# Sulfur on Ge(001): a wrong use of the electron count and its correction

## Question

**Geometry.** A crystal with the diamond or zincblende structure ends on a (001) plane of atoms of valence $c$, and the plane beneath has valence $8-c$. Valence means the number of outer $s$ and $p$ electrons. Each atom of the outermost substrate plane has four tetrahedral hybrids, of which two bond to the plane beneath and two point outward. The outward hybrids line up in rows, so that the space between two neighbours in a row is faced by one hybrid from either side. This space is called a *site*. There is one site per surface atom.

**Full layer.** In a full layer each site holds one top atom of valence $v$, bonded to both substrate atoms of that site. The top atom has two further hybrids. In a *simple bridge* both are non-bonding. In a *top dimer* one is non-bonding and the other forms a single bond with a top atom of a neighbouring row. The fraction of top atoms that belong to top dimers is $x$.

**Counting convention.** A substrate atom puts $c/4$ electrons into each hybrid. The surface is neutral and exchanges no electrons with the bulk. A structure is called *closed-shell* when every two-centre bond and every non-bonding hybrid holds two electrons and none is left over for an antibonding level. An empty or half-filled non-bonding hybrid counts as a failure under this convention.

**Energy model for S on Ge(001).** Here $v=6$ and $c=4$. Each site is in one of four states, with $n$ sulfur atoms and energy $E$. The zero of energy is an open site together with free sulfur atoms at rest.

| State | Bonding at the site | $n$ | $E$ |
|---|---|---|---|
| B | Ge–S–Ge, a simple bridge | 1 | $-2\varepsilon_{\mathrm{GeS}}$ |
| P | Ge–S–S–Ge, a two-atom link | 2 | $-2\varepsilon_{\mathrm{GeS}}-\varepsilon_{\mathrm{SS}}$ |
| D | Ge–Ge bond, no sulfur | 0 | $-\varepsilon_{\mathrm{GeGe}}$ |
| O | open, two unbonded hybrids | 0 | 0 |

A Ge atom in state D leans toward its partner, and the model forbids two adjacent sites of a row to be D together. Apart from this rule the site energies add and the rows are independent. The number of Ge atoms is fixed, and there is no vibrational free energy.

The bond energies, with any strain included, are assumed parameters: $\varepsilon_{\mathrm{GeS}}$ = 2.8 eV, $\varepsilon_{\mathrm{GeGe}}$ = 1.6 eV and $\varepsilon_{\mathrm{SS}}$ = 2.5 eV. All energies and coverages below are therefore results of this model and not measured properties of germanium.

The surface is in equilibrium with a sulfur reservoir at $T$ = 700 K. The chemical potential per sulfur atom, on the same energy zero, is $\mu$ = −4.4 eV. A site in state $i$ has the grand energy $g_i=E_i-n_i\mu$, and equilibrium minimises the grand potential per site, $\omega$. The coverage $\theta$ is the mean number of sulfur atoms per site.

**(a)** Find the value of $x$ that a closed-shell full layer requires, for general $v$ and $c$ and for S on Ge(001).

**(b)** Find the structure of lowest grand energy at the given $\mu$.

**(c)** Find $\theta$ and $\omega$ at the given $\mu$ and $T$.

## 1. A wrong attempt

**This attempt is wrong: one of its four lines does not follow, and its answers to (b) and (c) are false.**

**W1.** A sulfur atom brings 6 electrons. The two Ge hybrids at its site bring 1 each. The supply is 8 electrons per site.

**W2.** A simple bridge needs 8 electrons and an atom of a top dimer needs 7, so the demand is $8-x$. Supply equals demand at $x=0$.

**W3.** The layer of simple bridges has every bond and every lone pair filled. It is therefore the lowest-energy structure of the surface, and the equilibrium surface is this layer.

**W4.** Every site is in state B. Hence $\theta=1$ and $\omega=g_{\mathrm B}=-2\varepsilon_{\mathrm{GeS}}-\mu$, which is −1.20 eV per site.

**Wrong answer:** the full bridge layer BBBB…, with $\theta=1$ and $\omega$ = −1.20 eV.

## 2. The symptom

**The coverage does not respond to the reservoir.** Lines W1 to W3 contain no $\mu$, so they would give $\theta=1$ however little sulfur the reservoir offered. The claimed minimum $-2\varepsilon_{\mathrm{GeS}}-\mu$ then rises without bound as $\mu$ falls. The bare plane OOOO… is an allowed structure with grand energy zero at every $\mu$. For $\mu$ below −5.60 eV the claimed minimum lies above it, which is a contradiction.

**The same argument selects several different structures.** A site with $n$ sulfur atoms has a supply of $2+6n$ electrons. Its demand is twice the number of its bonds and non-bonding hybrids.

| State | Supply | Bonds | Non-bonding hybrids | Demand | Count |
|---|---|---|---|---|---|
| B | 8 | 2 | 2 | 8 | passes |
| P | 14 | 3 | 4 | 14 | passes |
| D | 2 | 1 | 0 | 2 | passes |
| O | 2 | 0 | 2 | 4 | fails |

Every allowed sequence of B, P and D thus passes the count. Four periodic examples have the following grand energies at the given $\mu$.

| Row | $\theta$ | Grand energy per site | Value (eV) |
|---|---|---|---|
| BDBD… | 1/2 | $(g_{\mathrm B}+g_{\mathrm D})/2$ | -1.40 |
| BBBB… | 1 | $g_{\mathrm B}$ | -1.20 |
| PDPD… | 1 | $(g_{\mathrm P}+g_{\mathrm D})/2$ | -0.45 |
| PPPP… | 2 | $g_{\mathrm P}$ | 0.70 |

The reasoning of W3 applies word for word to each of them and would make each the lowest, although their values differ. Fixing the amount of sulfur does not remove the conflict, because BBBB… and PDPD… contain the same atoms.

**One step leads downhill from the claimed minimum.** In the full layer, return one sulfur atom to the reservoir and let its two Ge atoms bond to each other. The neighbouring sites are B, so the step is allowed. It lowers the grand energy by

$$\Delta=g_{\mathrm B}-g_{\mathrm D}=\varepsilon_{\mathrm{GeGe}}-2\varepsilon_{\mathrm{GeS}}-\mu ,$$

which is 0.400 eV and positive. The surface passes the count both before and after the step.

## 3. The faulty line

The fault is in **W3**. Lines W1 and W2 are correct, and they prove the implication

$$\text{closed-shell full layer of simple bridges and top dimers}\;\Longrightarrow\;x=0 .$$

Line W3 uses a different implication, namely that a layer with $x=0$ has the lowest energy. The count has the inputs $v$ and $c$. The ranking of structures has the inputs $\varepsilon_{\mathrm{GeS}}$, $\varepsilon_{\mathrm{GeGe}}$, $\varepsilon_{\mathrm{SS}}$ and $\mu$. The sign of $\Delta$ can be reversed by changing $\mu$ at fixed $v$ and $c$, so no argument from $v$ and $c$ alone can fix that sign.

The uniqueness of the solution $x=0$ does not rescue the line. It is uniqueness within the full layers, in which each site holds one top atom with two bonds to the substrate. The row BDBD… lies outside this class because half its sites hold no sulfur. The row PDPD… lies outside it because each of its sulfur atoms has one bond to the substrate.

The line should read:

**W3, mended.** If the surface carries a full layer of simple bridges and top dimers, and if this layer is closed-shell, then it consists of simple bridges. Whether the surface carries that layer is decided by comparing grand potentials.

Line W4 evaluates $g_{\mathrm B}$ correctly, but its identification of $g_{\mathrm B}$ with the equilibrium $\omega$ falls with W3.

## 4. The mended derivation

### (a) The count as a necessary test

Each bond between the outermost substrate plane and the plane beneath receives $c/4+(8-c)/4=2$ electrons. These bonds are full and drop out of the balance. A site receives $c/4$ electrons from each of its two outward hybrids and $v$ from its top atom:

$$N_{\mathrm{supply}}=v+\frac c2 .$$

A simple bridge has two bonds to the substrate and two lone pairs, which take $4+4=8$ electrons. An atom of a top dimer has two bonds to the substrate, one lone pair and half of a shared bond, which take $4+2+1=7$. Averaged over the layer,

$$N_{\mathrm{demand}}=8(1-x)+7x=8-x .$$

The excess of electrons per site is

$$q=N_{\mathrm{supply}}-N_{\mathrm{demand}}=x-\left(8-v-\frac c2\right).$$

A closed shell requires $q=0$, so the dimerised fraction must equal

$$\boxed{x_*=8-v-\frac c2}\tag{1}$$

A fraction lies between 0 and 1. If $x_*<0$, every full layer of this class has $q\ge -x_*>0$, and electrons are left over after all bonds and lone pairs are filled. If $x_*>1$, every such layer has $q\le 1-x_*<0$, and some bond or lone pair is incomplete. In both cases a full layer of simple bridges and top dimers cannot be closed-shell.

| Layer | $v$ | $c$ | $x_*$ | Result of the test |
|---|---|---|---|---|
| S on a Ge plane | 6 | 4 | 0 | simple bridges pass |
| S on a Ga plane | 6 | 3 | 1/2 | one top dimer and two simple bridges per four sites pass |
| As on a Ge plane | 5 | 4 | 1 | a fully dimerised layer passes |
| S on an As plane | 6 | 5 | −1/2 | surplus of at least 1/2 electron per site |
| As on a Ga plane | 5 | 3 | 3/2 | shortage of at least 1/2 electron per site |

For S on Ge(001), equation (1) gives $x_*=0$. A full sulfur layer with a fraction $x>0$ in top dimers has $q=x$ surplus electrons per site and fails the test.

### (b) The structure of lowest grand energy

All four states enter the comparison, since discarding O for failing the count would again treat the count as a statement about energy. Their grand energies are

$$g_{\mathrm B}=-2\varepsilon_{\mathrm{GeS}}-\mu,\qquad g_{\mathrm P}=-2\varepsilon_{\mathrm{GeS}}-\varepsilon_{\mathrm{SS}}-2\mu,$$

$$g_{\mathrm D}=-\varepsilon_{\mathrm{GeGe}},\qquad g_{\mathrm O}=0 .$$

Let $g_m$ be the least of $g_{\mathrm B}$, $g_{\mathrm P}$ and $g_{\mathrm O}$. No rule restricts these three states, so in the lowest structure every site that is not D takes the state $m$. If a fraction $f$ of the sites is D, the grand energy per site is $g_m+f\,(g_{\mathrm D}-g_m)$.

The ban on adjacent D sites confines $f$ to $0\le f\le 1/2$ in a long row. A linear function has its minimum at an end of its interval, so

$$\omega_0=\min\left(g_m,\;\frac{g_m+g_{\mathrm D}}{2}\right).\tag{2}$$

The order of the states follows from three differences:

$$g_{\mathrm B}-g_{\mathrm O}=\mu_1-\mu,\qquad g_{\mathrm B}-g_{\mathrm D}=\mu_2-\mu,\qquad g_{\mathrm P}-g_{\mathrm B}=\mu_3-\mu,$$

where

$$\mu_1=-2\varepsilon_{\mathrm{GeS}},\qquad \mu_2=\varepsilon_{\mathrm{GeGe}}-2\varepsilon_{\mathrm{GeS}},\qquad \mu_3=-\varepsilon_{\mathrm{SS}} .$$

The assumed bond energies give $\mu_1$ = −5.60 eV, $\mu_2$ = −4 eV and $\mu_3$ = −2.50 eV, so that $\mu_1<\mu_2<\mu_3$. Equation (2) then yields four ranges.

| Range | Lowest structure | $\theta$ | $\omega_0$ |
|---|---|---|---|
| $\mu<\mu_1$ | DODO… | 0 | $g_{\mathrm D}/2$ |
| $\mu_1<\mu<\mu_2$ | BDBD… | 1/2 | $(g_{\mathrm B}+g_{\mathrm D})/2$ |
| $\mu_2<\mu<\mu_3$ | BBBB… | 1 | $g_{\mathrm B}$ |
| $\mu>\mu_3$ | PPPP… | 2 | $g_{\mathrm P}$ |

The full bridge layer is lowest in a window of width

$$\mu_3-\mu_2=2\varepsilon_{\mathrm{GeS}}-\varepsilon_{\mathrm{GeGe}}-\varepsilon_{\mathrm{SS}} ,$$

here 1.50 eV. This is twice the energy per site by which PDPD… lies above BBBB…, which is 0.750 eV.

If $\varepsilon_{\mathrm{GeS}}$ were less than $(\varepsilon_{\mathrm{GeGe}}+\varepsilon_{\mathrm{SS}})/2$, that is less than 2.05 eV, the window would be closed. The full bridge layer would then be lowest at no value of $\mu$, while equation (1) would still give $x_*=0$.

The given $\mu$ = −4.4 eV lies between $\mu_1$ and $\mu_2$. **The lowest structure is BDBD…**, in which sulfur bridges alternate with Ge–Ge bonds. It has $\theta=1/2$ and $\omega_0$ = −1.40 eV per site.

### (c) Coverage and grand potential at temperature $T$

Give each state the weight $w_i=\exp(-g_i/k_{\mathrm B}T)$, where $k_{\mathrm B}$ is the Boltzmann constant. The three unrestricted states have the combined weight

$$A=w_{\mathrm B}+w_{\mathrm P}+1 .$$

Let $Z_N$ be the grand partition sum of a row of $N$ sites with free ends. If the last site is not D, the first $N-1$ sites form any allowed row, and these terms sum to $AZ_{N-1}$. If the last site is D, the one before it is not D and the first $N-2$ sites form any allowed row, which gives $w_{\mathrm D}AZ_{N-2}$. Hence

$$Z_N=AZ_{N-1}+Aw_{\mathrm D}Z_{N-2},\qquad Z_0=1,\quad Z_1=A+w_{\mathrm D}.$$

The solution is a combination of the $N$th powers of the two roots of $\lambda^2=A\lambda+Aw_{\mathrm D}$. The positive root is

$$\lambda=\frac A2\,(1+r),\qquad r=\sqrt{1+\frac{4w_{\mathrm D}}{A}} .$$

The other root, $A(1-r)/2$, is negative and smaller in magnitude. Since $Z_N$ is positive for every $N$, the positive root is present in the combination and dominates a long row. The grand potential per site is therefore

$$\omega=-k_{\mathrm B}T\lim_{N\to\infty}\frac{\ln Z_N}{N}=-k_{\mathrm B}T\ln\lambda .\tag{3}$$

Each D site contributes one factor $w_{\mathrm D}$ to a term of $Z_N$, so the mean fraction of D sites is a logarithmic derivative. With $w_{\mathrm D}\,\partial r/\partial w_{\mathrm D}=(r^2-1)/(2r)$,

$$f=w_{\mathrm D}\frac{\partial\ln\lambda}{\partial w_{\mathrm D}}=\frac{r^2-1}{2r(1+r)}=\frac12\left(1-\frac1r\right).$$

The remaining fraction $1-f$ is shared among B, P and O in proportion to their weights. A B site holds one sulfur atom and a P site holds two, so

$$\theta=\frac12\left(1+\frac1r\right)\frac{w_{\mathrm B}+2w_{\mathrm P}}{A}.\tag{4}$$

Equations (3) and (4) satisfy $\theta=-\partial\omega/\partial\mu$. The coverage now responds to the reservoir, which removes the first symptom.

At the given conditions $k_{\mathrm B}T$ = 0.0603 eV, $w_{\mathrm D}/A$ = 758 and $r$ = 55.1. The fraction of D sites is $f$ = 0.491. The results are

**$\theta$ = 0.509 and $\omega$ = −1.401 eV per site.**

## 5. The size of the error

**Coverage.** The attempt gives $\theta=1$ where the model gives 0.509. It overstates the amount of sulfur by a factor of 1.96.

**Grand potential.** The claimed equilibrium value lies above the correct one by

$$\delta\omega=g_{\mathrm B}-\omega=k_{\mathrm B}T\ln\frac{\lambda}{w_{\mathrm B}} ,\tag{5}$$

which is positive because $\lambda>A>w_{\mathrm B}$. At the given conditions $\delta\omega$ = 0.201 eV per site, or 3.33 times $k_{\mathrm B}T$. Of this, $\Delta/2$ = 0.200 eV is the difference between BBBB… and BDBD…. The remaining 1.1 meV comes from the thermal mixture of other sequences.

**Probability of the claimed structure.** A row of $N$ sites is a complete bridge layer with probability $w_{\mathrm B}^N/Z_N$. In a long row each added site multiplies this probability by $w_{\mathrm B}/\lambda=\exp(-\delta\omega/k_{\mathrm B}T)$, which is 0.0357.

**Origin of the error.** The fraction of open sites, the one state that fails the count, is $(1-f)/A$ = 1.2 × 10⁻⁹. The full layer is thus displaced by structures that pass the same test as it does.

**Dependence on the reservoir.** At 700 K, equations (4) and (5) give the following values. The attempt gives $\theta=1$ in every line, and $x_*=0$ holds in every line.

| $\mu$ (eV) | Position | $\theta$ | $\delta\omega$ (eV per site) |
|---|---|---|---|
| -6.0 | below $\mu_1$ | 0.001 | 1.20 |
| -4.4 | the given value | 0.509 | 0.201 |
| -4.0 | at $\mu_2$ | 0.724 | 0.0290 |
| -3.2 | inside the window | 1.000 | 6.6 × 10⁻⁷ |
| -2.0 | above $\mu_3$ | 2.000 | 0.500 |

In the line inside the window, the coverage of the attempt agrees with the model to the printed digits. This agreement follows from $\mu_2<\mu<\mu_3$, with both margins more than ten times $k_{\mathrm B}T$, and the attempt tested neither inequality.

The attempt's constant $\theta=1$ is compared in the plot with the coverage from equation (4) as a function of $\mu$, at 700 K and with the assumed bond energies. The model rises through plateaus at 0, 1/2, 1 and 2, with steps near $\mu_1$ = −5.60 eV, $\mu_2$ = −4 eV and $\mu_3$ = −2.50 eV, and the two curves agree only on the plateau between $\mu_2$ and $\mu_3$. The given $\mu$ = −4.4 eV, marked by the vertical line, lies to the left of this window, where the coverage is still close to 1/2.

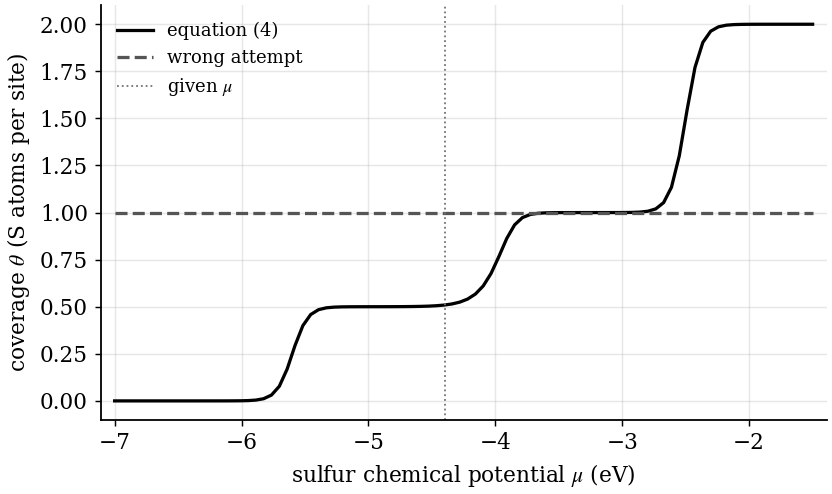

**Range of validity.** Equation (1) rests on tetrahedral hybrids, two-centre bonds, filled lone pairs, a neutral surface and one doubly back-bonded top atom per site. Equations (2) to (5) rest on the four site states, additive energies and long independent rows.

Admitting further structures, with the energies of the present ones unchanged, adds positive terms to the partition sum and cannot raise $\omega$. For any such extension of the model, the error of the attempt at the given conditions is at least 0.201 eV per site.